## Premises

**Student:** A positron meets an atom and leaves with one of its electrons as positronium, Ps. Why should that take less energy than ionising the atom?

**Lecturer:** Because the electron ends up bound again, and the new binding energy pays part of the cost. I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in Bohr radii $a_0$ and energies in hartrees of 27.21 eV. There are four premises.

1. The motion is nonrelativistic, the forces do not depend on spin, and annihilation is left out.
2. The atom is one active electron outside a frozen, infinitely heavy core of unit charge. The electron at $\mathbf r$ feels a central potential $V(r)$ and the positron at $\mathbf x$ feels $W(x)$, with $V\to-1/r$ and $W\to1/x$ at large distance.
3. The electron starts in the lowest state available to it, a normalised s orbital $\phi_i$ with ionisation energy $I$.
4. The capture amplitude is taken to first order, with plane waves for the incoming positron and the outgoing Ps, and with $W$ omitted. This is the Brinkman–Kramers approximation.

With $\boldsymbol\rho=\mathbf x-\mathbf r$ the Hamiltonian is

$$H=-\tfrac12\nabla_x^2-\tfrac12\nabla_r^2+V(r)+W(x)-\frac1\rho .$$

Introduce the centre of mass of the pair, $\mathbf R=(\mathbf x+\mathbf r)/2$. Then $\nabla_x=\tfrac12\nabla_R+\nabla_\rho$ and $\nabla_r=\tfrac12\nabla_R-\nabla_\rho$, so the kinetic energy becomes $-\tfrac14\nabla_R^2-\nabla_\rho^2$. Positronium therefore has total mass 2 and reduced mass 1/2. Its bound states are hydrogenic, with twice the size and half the binding energy of hydrogen:

$$\left(-\nabla_\rho^2-\frac1\rho\right)\phi_{nlm}=-\frac{1}{4n^2}\,\phi_{nlm}.\tag{1}$$

## The threshold and the Ore gap

**Lecturer:** Let the positron arrive with momentum $\mathbf k$ and energy $E=k^2/2$, and let the Ps leave with momentum $\mathbf K$. Energy conservation reads

$$\frac{k^2}{2}-I=\frac{K^2}{4}-\frac{1}{4n^2}.\tag{2}$$

**Student:** You have ignored momentum conservation. Doesn't the recoil raise the threshold?

**Lecturer:** The core takes up the momentum $\mathbf k-\mathbf K$, and by premise 2 this costs no energy. The remaining condition is $K^2>0$, so level $n$ can be formed when

$$E>E_n=I-\frac{1}{4n^2}.\tag{3}$$

The ground-state threshold lies below the ionisation energy by 1/4 hartree, or 6.8 eV. If $I<1/4$, then $E_1$ is negative: the reaction is exothermic and open at every positron energy.

The Ore gap is the range of $E$ in which ground-state Ps formation is open and every other inelastic channel is closed. The competing channels open at the first excitation energy $E_{\rm ex}$ of the atom, at $E_2=I-1/16$, and at $I$, which exceeds $E_2$. The gap is therefore

$$\max\left(0,\,I-\tfrac14\right)<E<\min\left(E_{\rm ex},\,I-\tfrac1{16}\right),\tag{4}$$

provided the lower edge lies below the upper one. For hydrogen, $I=1/2$, $E_{\rm ex}=3/8$ and $E_2=7/16$, so the gap runs from 6.80 to 10.2 eV.

**Student:** Couldn't the next collision tear the new Ps apart again?

**Lecturer:** Its kinetic energy is $K^2/4=E-I+1/4$ by (2). Inside the gap this is below 3/16, while breakup needs 1/4. Ps formed there cannot be broken up by a ground-state atom at rest.

## The capture amplitude

**Lecturer:** The initial and final states are

$$\Phi_i=e^{i\mathbf k\cdot\mathbf x}\,\phi_i(\mathbf r),\qquad \Phi_f=e^{i\mathbf K\cdot\mathbf R}\,\phi_{nlm}(\boldsymbol\rho).$$

The part of $H$ that is left out in building $\Phi_i$ is $W-1/\rho$. Premise 4 keeps the attraction, so the amplitude is

$$T=-\int d^3x\,d^3r\;e^{-i\mathbf K\cdot\mathbf R}\,\phi_{nlm}^*(\boldsymbol\rho)\,\frac1\rho\,e^{i\mathbf k\cdot\mathbf x}\,\phi_i(\mathbf r).$$

**Student:** But $W$ is of first order too, and at long range it is as strong as the term you kept.

**Lecturer:** Its omission is a premise, and I make no claim that it is small. Every cross section obtained from $T$ carries that premise. Equations (2) to (4) did not use it.

Change variables to $\boldsymbol\rho$ and $\mathbf r$, with unit Jacobian. Since $\mathbf x=\mathbf r+\boldsymbol\rho$ and $\mathbf R=\mathbf r+\boldsymbol\rho/2$, the phase is

$$\mathbf k\cdot\mathbf x-\mathbf K\cdot\mathbf R=\mathbf p\cdot\boldsymbol\rho-\mathbf q\cdot\mathbf r,\qquad \mathbf p=\mathbf k-\frac{\mathbf K}{2},\quad \mathbf q=\mathbf K-\mathbf k .$$

The integral splits into two factors:

$$T=-\int d^3\rho\;e^{i\mathbf p\cdot\boldsymbol\rho}\,\frac{\phi_{nlm}^*(\boldsymbol\rho)}{\rho}\;\int d^3r\;e^{-i\mathbf q\cdot\mathbf r}\,\phi_i(\mathbf r).$$

My Fourier convention is $\tilde\phi(\mathbf q)=\int e^{-i\mathbf q\cdot\mathbf r}\phi(\mathbf r)\,d^3r$, so the second factor is $\tilde\phi_i(\mathbf q)$. For the first, transform (1). The operator $-\nabla_\rho^2$ becomes $p^2$, so the transform of $\phi_{nlm}/\rho$ is $(p^2+1/4n^2)\,\tilde\phi_{nlm}(\mathbf p)$. Taking the complex conjugate gives

$$\boxed{T=-\left(\left|\mathbf k-\tfrac12\mathbf K\right|^2+\frac{1}{4n^2}\right)\tilde\phi_{nlm}^*\!\left(\mathbf k-\tfrac12\mathbf K\right)\,\tilde\phi_i(\mathbf K-\mathbf k)}\tag{5}$$

Here $\mathbf q$ is the momentum the electron must have in the atom for the pair to have total momentum $\mathbf K$. The vector $\mathbf p=(\mathbf k-\mathbf q)/2$ is the relative momentum of that pair, which the Ps state must contain.

**Student:** You chose the perturbation of the initial state. The final state leaves out $V+W$, so dropping $W$ there gives $V$ instead of $-1/\rho$. Don't you get a second answer?

**Lecturer:** The same change of variables gives $\tilde\phi_{nlm}^*(\mathbf p)$ times the transform of $V\phi_i$. The atom's Schrödinger equation makes that transform $-(q^2/2+I)\,\tilde\phi_i(\mathbf q)$. Now compare the prefactors. The terms in $\mathbf k\cdot\mathbf K$ cancel in the difference

$$p^2-\frac{q^2}{2}=\frac{k^2}{2}-\frac{K^2}{4}=I-\frac{1}{4n^2},$$

where the last step is (2). The two answers thus agree, and their common prefactor deserves a name:

$$D=p^2+\frac1{4n^2}=\frac{q^2}{2}+I.\tag{6}$$

## The cross section

**Lecturer:** Use the golden rule with plane waves of unit amplitude. The final kinetic energy $K^2/4$ has derivative $K/2$, so the rate into a solid angle $d\Omega$ is

$$2\pi|T|^2\,\frac{K^2\,d\Omega}{(2\pi)^3\,(K/2)}=\frac{K}{2\pi^2}\,|T|^2\,d\Omega .$$

Dividing by the incident flux $k$ gives

$$\frac{d\sigma}{d\Omega}=\frac{K}{2\pi^2k}\,|T|^2 .$$

To add the states of one shell I use Fock's sum rule. For normalised Coulomb bound states that decay as $e^{-\beta\rho}$, it states

$$\sum_{l,m}|\tilde\phi_{nlm}(\mathbf p)|^2=\frac{64\pi n^2\beta^5}{(p^2+\beta^2)^4}.$$

For Ps, $\beta=1/(2n)$, and the right side becomes $2\pi/(n^3D^4)$. Equation (5) then yields

$$\sum_{l,m}|T|^2=\frac{2\pi\,|\tilde\phi_i(q)|^2}{n^3D^2}.$$

Let $\theta$ be the angle between $\mathbf k$ and $\mathbf K$. By (6), $D=(k^2+K^2)/2-kK\cos\theta+I$, so $d\Omega=2\pi\,dD/(kK)$ after integration over the azimuth. The cross section for shell $n$ is

$$\sigma_n=\frac{2}{n^3k^2}\int_{D_-}^{D_+}\frac{|\tilde\phi_i(q)|^2}{D^2}\,dD,\qquad D_\pm=\frac{(K\pm k)^2}{2}+I,\tag{7}$$

with $q=\sqrt{2(D-I)}$ in the integrand. For an s orbital the transform reduces to

$$\tilde\phi_i(q)=\frac{4\pi}{q}\int_0^\infty r\,\phi_i(r)\sin qr\;dr.\tag{8}$$

For hydrogen, $\phi_i=e^{-r}/\sqrt\pi$ gives $\tilde\phi_i=8\sqrt\pi/(q^2+1)^2=2\sqrt\pi/D^2$. The integrand of (7) is then $4\pi/D^6$, and

$$\sigma_n=\frac{8\pi}{5n^3k^2}\left(\frac1{D_-^5}-\frac1{D_+^5}\right).\tag{9}$$

## High energy

**Student:** I see $n^{-3}$ in front, but $D_\pm$ depend on $n$ through $K$. That is not a pure power of $n$. And why should another atom behave like hydrogen?

**Lecturer:** The pure power is a high-energy limit. As $E\to\infty$, equation (2) gives $K/k\to\sqrt2$, uniformly in $n$ because $1/(4n^2)\le1/4$. Hence

$$D_\pm\simeq(\sqrt2\pm1)^2E .$$

Even the smallest $q$, which is $K-k$, grows without bound, so we need the tail of $\tilde\phi_i$.

Add the premise that $V$ is $-Z/r$ plus a smooth function, with $Z$ the nuclear charge. The Schrödinger equation at the origin then imposes the cusp condition $\phi_i'(0)=-Z\phi_i(0)$. Put $f=r\phi_i$ and integrate (8) by parts repeatedly:

$$\int_0^\infty f\sin qr\;dr=\frac{f(0)}{q}-\frac{f''(0)}{q^3}+O(q^{-5}).$$

Here $f(0)=0$ and $f''(0)=-2Z\phi_i(0)$, so

$$\tilde\phi_i\simeq\frac{8\pi Z\phi_i(0)}{q^4}\simeq\frac{2\pi Z\phi_i(0)}{D^2}.$$

This is the hydrogen form multiplied by $\sqrt\pi\,Z\phi_i(0)$. Multiply (9) by the square of that factor, and insert $k^2=2E$ and the limits of $D_\pm$:

$$\sigma_n\simeq\frac{4\pi^2}{5}\left[(\sqrt2+1)^{10}-(\sqrt2-1)^{10}\right]\frac{Z^2|\phi_i(0)|^2}{n^3E^6}.\tag{10}$$

Under premises 1 to 4, any s orbital with this cusp gives $\sigma_n\propto E^{-6}$. The shells are populated as $n^{-3}$, and the ground state receives the fraction $1/\sum_n n^{-3}=1/\zeta(3)$, which is 0.832.

## Spin

**Student:** There is no spin anywhere in $T$. How can it prefer ortho-positronium, the triplet, to para-positronium, the singlet?

**Lecturer:** It treats them alike, and the ratio comes from the initial spin state. By premise 1 the collision leaves that state unchanged, and the spatial amplitude is the same for all four spin states of the pair.

Let $\boldsymbol\tau_p$ and $\boldsymbol\tau_e$ be the Pauli matrices of positron and electron. Their scalar product is $+1$ in the triplet and $-3$ in the singlet, so the triplet projector is $(3+\boldsymbol\tau_p\cdot\boldsymbol\tau_e)/4$. For uncorrelated spins with polarisation vectors $\mathbf P_p$ and $\mathbf P_e$, its mean value is $(3+\mathbf P_p\cdot\mathbf P_e)/4$. The singlet takes the rest:

$$\frac{\sigma_{\rm ortho}}{\sigma_{\rm para}}=\frac{3+\mathbf P_p\cdot\mathbf P_e}{1-\mathbf P_p\cdot\mathbf P_e}.\tag{11}$$

If either particle is unpolarised, the ratio is 3:1. This argument does not use premise 4, and $\sigma_n$ is the sum of the two parts.

## Low energy

**Student:** Equation (7) has $1/k^2$ in front. In the exothermic case I may let $k$ go to zero. Doesn't it blow up?

**Lecturer:** The integration interval shrinks too, since $D_+-D_-=2kK$. For $I<1/(4n^2)$ and $k\to0$, equations (2) and (6) give

$$K\to K_0=\sqrt{\frac1{n^2}-4I},\qquad q\to K_0,\qquad D\to D_0=\frac{1}{2n^2}-I .$$

The integral tends to the length of the interval times the integrand at $D_0$. Provided $\tilde\phi_i(K_0)\ne0$,

$$\sigma_n\simeq\frac{C_n}{k},\qquad C_n=\frac{4K_0\,|\tilde\phi_i(K_0)|^2}{n^3D_0^2}.\tag{12}$$

The cross section diverges as $1/k$, but the rate per unit density of atoms, $k\sigma_n$, tends to the constant $C_n$. In the endothermic case it is $K$ that vanishes, at finite $k$. The same step then gives $\sigma_n\propto K\propto\sqrt{E-E_n}$, if $\tilde\phi_i$ is nonzero at the threshold value of $k$.

**Student:** Why should I trust a first-order result for a positron that is hardly moving?

**Lecturer:** Separate the power from the coefficient. As $k\to0$ the amplitude loses its dependence on the direction of $\mathbf k$, so (12) describes an incoming s wave. If $S_0$ is the elastic s-wave element of the scattering matrix, conservation of flux gives the s-wave reaction cross section

$$\sigma^{(0)}=\frac{\pi}{k^2}\left(1-|S_0|^2\right)\le\frac{\pi}{k^2}.$$

Suppose the scattering length $a$, which is complex when a reaction is open, is finite, so that $S_0=1-2ika+O(k^2)$. Then $\sigma^{(0)}\simeq-4\pi\,\mathrm{Im}\,a/k$. The power $1/k$ follows from that supposition without premise 4, whereas the coefficient $C_n$ rests on premise 4.

The inequality also restricts the use of (12). The value $C_1/k$ exceeds $\pi/k^2$ when $k>\pi/C_1$, so the limiting law cannot be the true s-wave cross section above

$$E_*=\frac{\pi^2}{2C_1^2}.\tag{13}$$

## Two model alkali atoms

**Student:** Then give me numbers for lithium and sodium.

**Lecturer:** I take two model atoms as stand-ins, A for Li and B for Na, with assumed ionisation energies of 5.5 eV and 5.0 eV. For both I assume the potential

$$V(r)=-\frac1r+\frac{\nu(\nu-1)}{2r^2},\qquad \nu=\frac1{\sqrt{2I}} .$$

It has the tail required by premise 2, and since $\nu>1$ in both models its second term is a repulsive core. It lacks the form assumed for (10), so I use it at low energy. With $\gamma=1/\nu$, substitution in the radial equation shows that the nodeless orbital

$$\phi_i=N\,r^{\nu-1}e^{-\gamma r},\qquad N^2=\frac{(2\gamma)^{2\nu+1}}{4\pi\,\Gamma(2\nu+1)},$$

has the energy $-\gamma^2/2=-I$. The integral in (8) is $N$ times the imaginary part of $\Gamma(\nu+1)/(\gamma-iq)^{\nu+1}$, which gives

$$\tilde\phi_i(q)=\frac{4\pi N\,\Gamma(\nu+1)}{q}\;\frac{\sin\left[(\nu+1)\arctan(q/\gamma)\right]}{(q^2+\gamma^2)^{(\nu+1)/2}}.$$

**Student:** For the Ore gap you also need the first excited level.

**Lecturer:** The repulsive term adds to the centrifugal one, so the levels are hydrogenic with $l$ replaced by the positive root $\lambda$ of $\lambda(\lambda+1)=l(l+1)+\nu(\nu-1)$. Their energies are $-1/[2(n_r+\lambda+1)^2]$, where $n_r$ counts radial nodes. The effective quantum number $n_r+\lambda+1$ is $\nu+1$ for the second s level. For the lowest p level it is

$$\nu_p=\tfrac12+\sqrt{\left(\nu-\tfrac12\right)^2+2},$$

which is smaller than $\nu+1$ when $\nu>1$. Hence $E_{\rm ex}=I-1/(2\nu_p^2)$.

Both models have $1/16<I<1/4$, so formation of ground-state Ps is exothermic and the excited shells are closed at zero energy. Both also have $E_{\rm ex}<I-1/16$, so the gap (4) extends from zero to $E_{\rm ex}$. In the table, $C_1$ comes from (12), the cross sections come from the full integral (7), and the positrons are unpolarised.

| Quantity | Model A | Model B |
|---|---|---|
| $\nu$ | 1.57 | 1.65 |
| Energy released, $1/4-I$ (eV) | 1.30 | 1.80 |
| Upper edge of the Ore gap (eV) | 2.87 | 2.48 |
| $K_0$ (atomic units) | 0.438 | 0.515 |
| $D_0$ (atomic units) | 0.298 | 0.316 |
| $\tilde\phi_i(K_0)$ (atomic units) | 13.5 | 9.13 |
| $C_1$ (atomic units) | 3610 | 1720 |
| $\sigma_1$ at 0.001 meV ($a_0^2$) | 1.33 × 10⁷ | 6.33 × 10⁶ |
| Ortho part at 0.001 meV ($a_0^2$) | 9.98 × 10⁶ | 4.75 × 10⁶ |
| $\sigma_1$ at 0.004 meV ($a_0^2$) | 6.65 × 10⁶ | 3.17 × 10⁶ |
| $E_*$ (meV) | 0.0103 | 0.0456 |

**Student:** So a fourfold increase in energy halves the cross section. Do these values respect your bound?

**Lecturer:** They do, since both energies lie below $E_*$ in each model. At both energies $k\sigma_1$ agrees with $C_1$ to better than one part in a thousand, which is the $1/k$ law. These are the Brinkman–Kramers cross sections of the two models: each forms ground-state positronium at arbitrarily small positron energy, and three quarters of it is ortho-positronium.

The cross section $\sigma_1$ from the full integral (7) is plotted against the positron energy for model A ($I=5.5$ eV) and model B ($I=5.0$ eV), together with the limiting law $C_1/k$ and the s-wave bound $\pi/k^2$. The integral follows the $1/k$ law over several decades, but it crosses the bound already at $E_*$, which is 0.0103 meV for A and 0.0456 meV for B. Above $E_*$ the law can thus still be a good approximation to (7), although it can no longer be the true s-wave cross section.

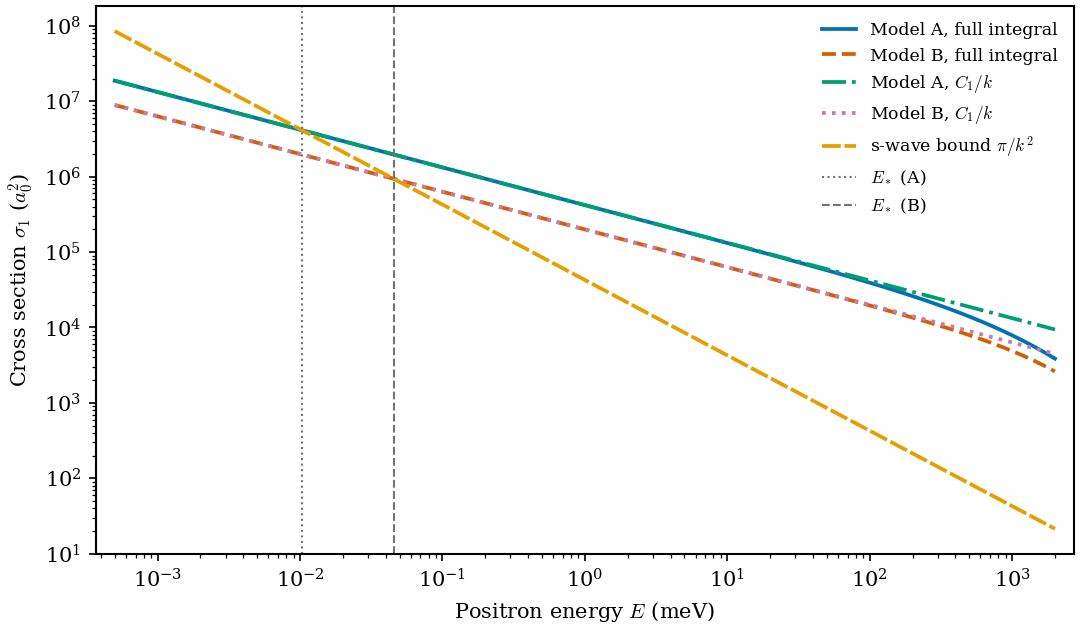

